Student: Free carriers give ε(q) = ε_b + κ²/q², with ε_b the background dielectric constant, so the largest eigenvalue of the self-consistency iteration grows as the squared length L². But that assumes uniform carriers, and a p-n junction is depleted in the middle.

Lecturer: Then find where uniformity enters. Take a Poisson-drift model at zero bias, in SI units, with the potential φ fixed at contacts x = 0 and L. Nondegenerate carriers have n = nᵢ exp(eφ/kT) and p = nᵢ exp(−eφ/kT), where nᵢ is the intrinsic density. One iteration evaluates them from the input potential and solves ε_bε₀φ_out″ = −e(p − n + D), with D the net donor density. A small input error u, zero at the contacts, returns as (1 − λ)u if

−(λ − 1)u″ = (κ²/ε_b)u,  κ²(x) = e²(n + p)/(ε₀kT).

Linear mixing with output fraction α multiplies this error by 1 − αλ, so local convergence requires 0 < α < 2/λ_max.

Student: Nothing is uniform yet.

Lecturer: It enters now. Setting n + p equal to a constant N makes the modes sines of wavenumber q, with λ = ε(q)/ε_b. The longest, sin(πx/L), has

λ₀ = 1 + [L/(πℓ)]²,  ℓ = √ε_b/κ = √[ε_bε₀kT/(e²N)].

It leaves the insulating plateau λ = 1 at L ≈ πℓ. In a periodic cell, where q = 2π/L, that becomes 2πℓ.

Student: But that mode peaks just where the junction lacks carriers.

Lecturer: So write n + p = N[1 − h(x)], with a deficit h ≥ 0. The eigenvalue equation has the Rayleigh form

λ_max − 1 = max ∫(1 − h)u² dx / (ℓ²∫u′² dx).

The quotient is stationary at an eigenfunction, so the old sine gives the first order in h:

λ_max − 1 ≈ [L/(πℓ)]² [1 − (2/L)∫h sin²(πx/L) dx].

For a central deficit much narrower than L, replace sin² by 1 and define w = ∫h dx:

λ₁ = 1 + [L/(πℓ)]² (1 − 2w/L).

Neither the trial function nor that replacement can raise the estimate, and h cannot raise the quotient. Hence λ₁ ≤ λ_max ≤ λ₀.

Student: And w is a fitting parameter?

Lecturer: Poisson's equation fixes it. Take an abrupt junction at L/2 with doping N ≫ nᵢ on each side, drop minority carriers, and treat each side as semi-infinite. Let y be the magnitude of the band bending from the neutral bulk, in units of kT. Then ℓ²y″ = h = 1 − exp(−y), which integrates to ℓ²y′²/2 = y − 1 + exp(−y). At the junction φ = 0 by symmetry, so y = y₀ = ln(N/nᵢ). Each side contributes its junction value of ℓ²|y′| to w, giving

w = 2ℓ√(2[y₀ − 1 + exp(−y₀)]).

Student: There h almost reaches 1. Why trust first order?

Lecturer: Replace the deficit by an empty slab of width w and solve without expanding. Inside, u″ = 0, so the symmetric, nodeless mode is flat. Each side holds a quarter wave over (L − w)/2, giving

λ_slab = 1 + [(L − w)/(πℓ)]².

Expanding reproduces the relative correction −2w/L, followed by (w/L)². At fixed w, the slab moves the onset to L ≈ w + πℓ.

Student: How large is the correction in silicon?

Lecturer: Take L = 1000 nm, T = 300 K and the static ε_b = 11.7 (compiled value, Ioffe Institute). Assume N = 10¹⁷ cm⁻³ and nᵢ = 10¹⁰ cm⁻³. This model has ℓ = 12.9 nm, w = 142 nm and λ₀ = 607. The first correction lowers the carrier term by 28.4%, to λ₁ = 435; the slab gives 447. The mixing limit rises from 0.00329 to at most 0.00460, so the uniform limit remains safe. And since λ_max ≥ λ₁ > 2, the undamped iteration still sloshes and diverges.

Depletion delays the rise of the eigenvalue with L but does not remove it: at fixed ℓ = 12.9 nm and w = 142 nm, the uniform curve crosses the undamped limit λ = 2 at L = πℓ = 40.6 nm, the slab curve only at w + πℓ = 183 nm. The slab is drawn at the plateau λ = 1 for L < w, and so is λ₁ for L < 2w, where its formula would fall below 1. For L ≫ w, where first order applies, λ₁ joins the slab curve, and both approach the L² growth of λ₀.

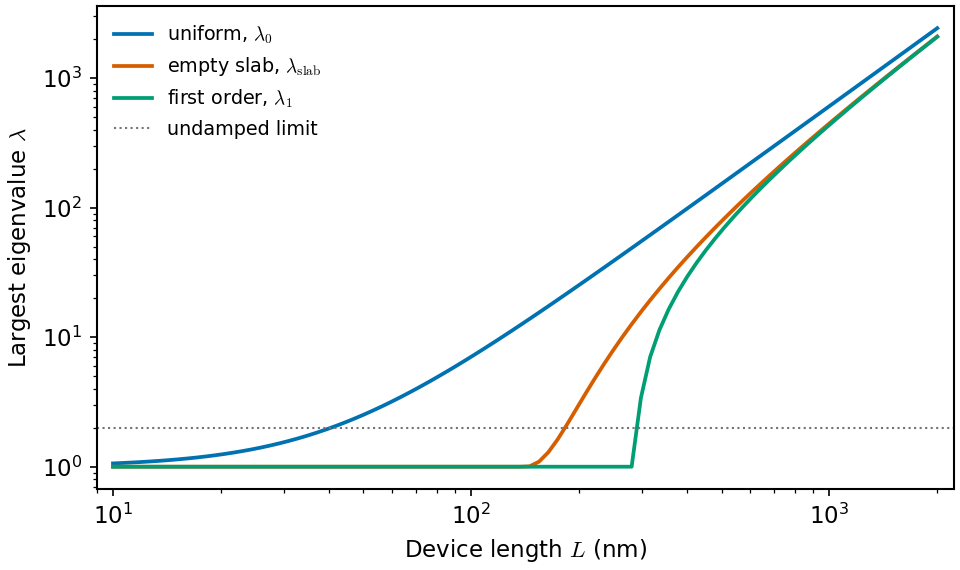

